\section*{Copper removal by Hhfac: the oxygen plateau}

\subsection*{Problem}

Copper at 500 K is removed by gaseous hexafluoroacetylacetone, Hhfac, as the gaseous complex Cu(hfac)$_2$. Write HL for Hhfac and CuL$_2$ for the complex. The gas is held at $p_{\mathrm{HL}}=100$ Pa and $p_{\mathrm{H_2O}}=200$ Pa. The standard pressure is $p^\circ=1$ bar.

The model uses these assumed standard Gibbs energies at the stated temperature, per mole of reaction as written:

\begin{itemize}
\item Cu(s) + $\tfrac12$O$_2$(g) $\to$ CuO(s): $\Delta G^\circ_{\mathrm{ox}}=-110$ kJ/mol
\item CuO(s) + 2HL(g) $\to$ CuL$_2$(g) + H$_2$O(g): $\Delta G^\circ_{\mathrm{ex}}=-10$ kJ/mol
\item Cu(s) + CuO(s) $\to$ Cu$_2$O(s): $\Delta G^\circ_{\mathrm{c}}=-20$ kJ/mol
\end{itemize}

The gases are ideal, the solids are pure, CuL$_2$ does not condense, and no other reactions occur. Because $\Delta G^\circ_{\mathrm{c}}<0$, the direct Cu/CuO boundary is metastable. In parts (a) and (b), Cu$_2$O is prevented from forming. The symbol $p_{\mathrm{O_2}}$ specifies the oxygen chemical potential, $\mu_{\mathrm{O_2}}=\mu^\circ_{\mathrm{O_2}}+RT\ln(p_{\mathrm{O_2}}/p^\circ)$.

\begin{enumerate}
\item[(a)] Find the oxygen pressure $p^*$ at the Cu/CuO boundary.
\item[(b)] Find the equilibrium pressure of CuL$_2$ at $p_{\mathrm{O_2}}=$ 10⁻²⁰ Pa, 1 Pa and 100 Pa.
\item[(c)] Now let Cu$_2$O form. Does the answer at the two higher oxygen pressures change?
\end{enumerate}

\subsection*{Solution}

\paragraph{Step 1: locate the boundary.}
\textbf{Predict:} will a more negative $\Delta G^\circ_{\mathrm{ox}}$ raise or lower $p^*$?

The Gibbs energy of oxidation at pressure $p_{\mathrm{O_2}}$ is
\begin{equation}
\Delta G_{\mathrm{ox}}=\Delta G^\circ_{\mathrm{ox}}-\frac{RT}{2}\ln\frac{p_{\mathrm{O_2}}}{p^\circ}.
\end{equation}
Setting it to zero gives
\begin{equation}
p^*=p^\circ\exp\!\left(\frac{2\Delta G^\circ_{\mathrm{ox}}}{RT}\right).
\end{equation}
A more negative value lowers $p^*$. Here $RT=4.1572$ kJ/mol, so $p^*=$ 1.04 × 10⁻¹⁸ Pa. Below $p^*$ the solid is Cu; above it, CuO.

\paragraph{Step 2: write the equilibrium over copper.}
\textbf{Predict:} which power of $p_{\mathrm{O_2}}$ will appear?

Adding the oxidation and exchange reactions gives
\begin{equation}
\mathrm{Cu(s)+2HL(g)+\tfrac12O_2(g)\to CuL_2(g)+H_2O(g)}.
\end{equation}
Its equilibrium constant is the product $K_{\mathrm{ox}}K_{\mathrm{ex}}$, where $K_i=\exp(-\Delta G^\circ_i/RT)$. Therefore
\begin{equation}
p_{\mathrm{CuL_2}}
=K_{\mathrm{ox}}K_{\mathrm{ex}}
\frac{p_{\mathrm{HL}}^2}{p_{\mathrm{H_2O}}}
\left(\frac{p_{\mathrm{O_2}}}{p^\circ}\right)^{1/2},
\qquad p_{\mathrm{O_2}}\le p^*.
\end{equation}
The power is one half. Since $K_{\mathrm{ox}}=(p^\circ/p^*)^{1/2}$, the same result reads
\begin{equation}
p_{\mathrm{CuL_2}}
=K_{\mathrm{ex}}\frac{p_{\mathrm{HL}}^2}{p_{\mathrm{H_2O}}}
\left(\frac{p_{\mathrm{O_2}}}{p^*}\right)^{1/2}.
\end{equation}

\paragraph{Step 3: cross into the oxide.}
\textbf{Predict:} what happens to the oxygen factor when CuO replaces Cu?

The exchange reaction contains no O$_2$. Its equilibrium condition gives
\begin{equation}
p_{\mathrm{CuL_2}}
=K_{\mathrm{ex}}\frac{p_{\mathrm{HL}}^2}{p_{\mathrm{H_2O}}},
\qquad p_{\mathrm{O_2}}\ge p^*.
\end{equation}
This is the plateau, and it meets the copper branch at $p^*$.

The copper activity shows why the rise stops. Equilibrium with CuO requires
\begin{equation}
a_{\mathrm{Cu}}=\left(\frac{p^*}{p_{\mathrm{O_2}}}\right)^{1/2}.
\end{equation}
The fall in $a_{\mathrm{Cu}}$ cancels the rising oxygen factor of Step 2.

\paragraph{Step 4: insert the numbers.}
The exchange constant is $K_{\mathrm{ex}}=11.1$, and the plateau pressure is
\begin{equation}
p_{\mathrm{CuL_2}}
=11.1\times\frac{(100\ \mathrm{Pa})^2}{200\ \mathrm{Pa}}
=554\ \mathrm{Pa}.
\end{equation}
The lowest oxygen pressure lies below $p^*$ and needs the factor $(p_{\mathrm{O_2}}/p^*)^{1/2}=0.0980$. The other two lie above $p^*$.

\begin{center}
\begin{tabular}{lll}
$p_{\mathrm{O_2}}$ (Pa) & Solid & $p_{\mathrm{CuL_2}}$ (Pa)\\
\hline
10⁻²⁰ & Cu & 54.3\\
1 & CuO & 554\\
100 & CuO & 554
\end{tabular}
\end{center}

Raising the oxygen pressure from 1 Pa to 100 Pa gives no thermodynamic gain at fixed HL and H$_2$O pressures.

At what oxygen pressure does more oxygen stop raising the equilibrium pressure of CuL$_2$? The figure plots $p_{\mathrm{CuL_2}}$ against $p_{\mathrm{O_2}}$ on logarithmic axes at 500 K, with $p_{\mathrm{HL}}=100$ Pa, $p_{\mathrm{H_2O}}=200$ Pa and Cu$_2$O still excluded. The curve climbs with slope one half over Cu, bends at $p^*$ and stays flat over CuO, where the two higher oxygen pressures of the table lie.

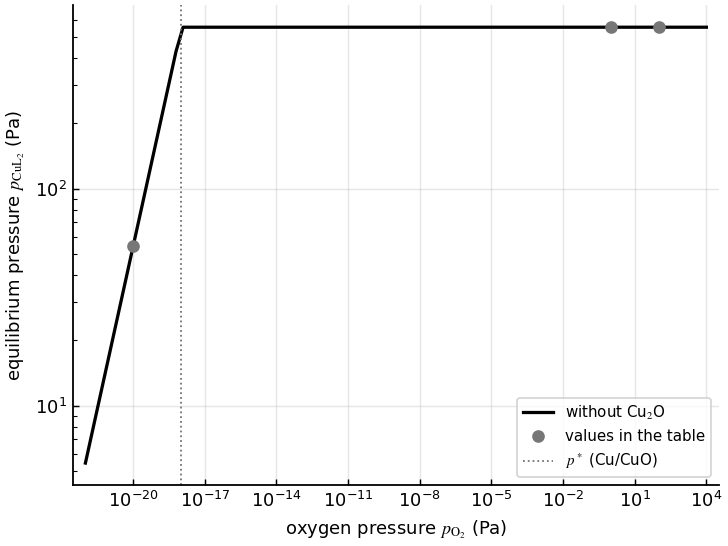

\paragraph{Step 5: release the constraint on Cu$_2$O.}
\textbf{Predict:} must the plateau height change?

Subtracting the Cu$_2$O-forming reaction from the oxidation of copper gives
\begin{equation}
\mathrm{Cu_2O(s)+\tfrac12O_2(g)\to2CuO(s)},\qquad
\Delta G^\circ=\Delta G^\circ_{\mathrm{ox}}-\Delta G^\circ_{\mathrm{c}}.
\end{equation}
The Cu$_2$O/CuO boundary is therefore
\begin{equation}
p^{**}=p^\circ\exp\!\left[
\frac{2(\Delta G^\circ_{\mathrm{ox}}-\Delta G^\circ_{\mathrm{c}})}{RT}
\right].
\end{equation}
Its value is 1.57 × 10⁻¹⁴ Pa, which is above $p^*$ but below 1 Pa. At both higher oxygen pressures CuO is thus stable against Cu and Cu$_2$O, and the answers stay the same. Allowing Cu$_2$O moves the start of the plateau from $p^*$ to $p^{**}$, not its height.

\paragraph{Step 6: generalize the exponent.}
\textbf{Predict:} what replaces one half for a complex ML$_z$?

For a metal M of oxidation state $z$ in both complex and oxide, atom balance gives
\begin{align}
\mathrm{M}+z\,\mathrm{HL}+\tfrac z4\,\mathrm{O_2}
&\to \mathrm{ML}_z+\tfrac z2\,\mathrm{H_2O},\\
\mathrm{MO}_{z/2}+z\,\mathrm{HL}
&\to \mathrm{ML}_z+\tfrac z2\,\mathrm{H_2O}.
\end{align}
With the same premises and a direct M/MO$_{z/2}$ boundary, the equilibrium pressure of ML$_z$ rises as $p_{\mathrm{O_2}}^{z/4}$ over the metal and is constant over the oxide. Copper with $z=2$ recovers the power one half.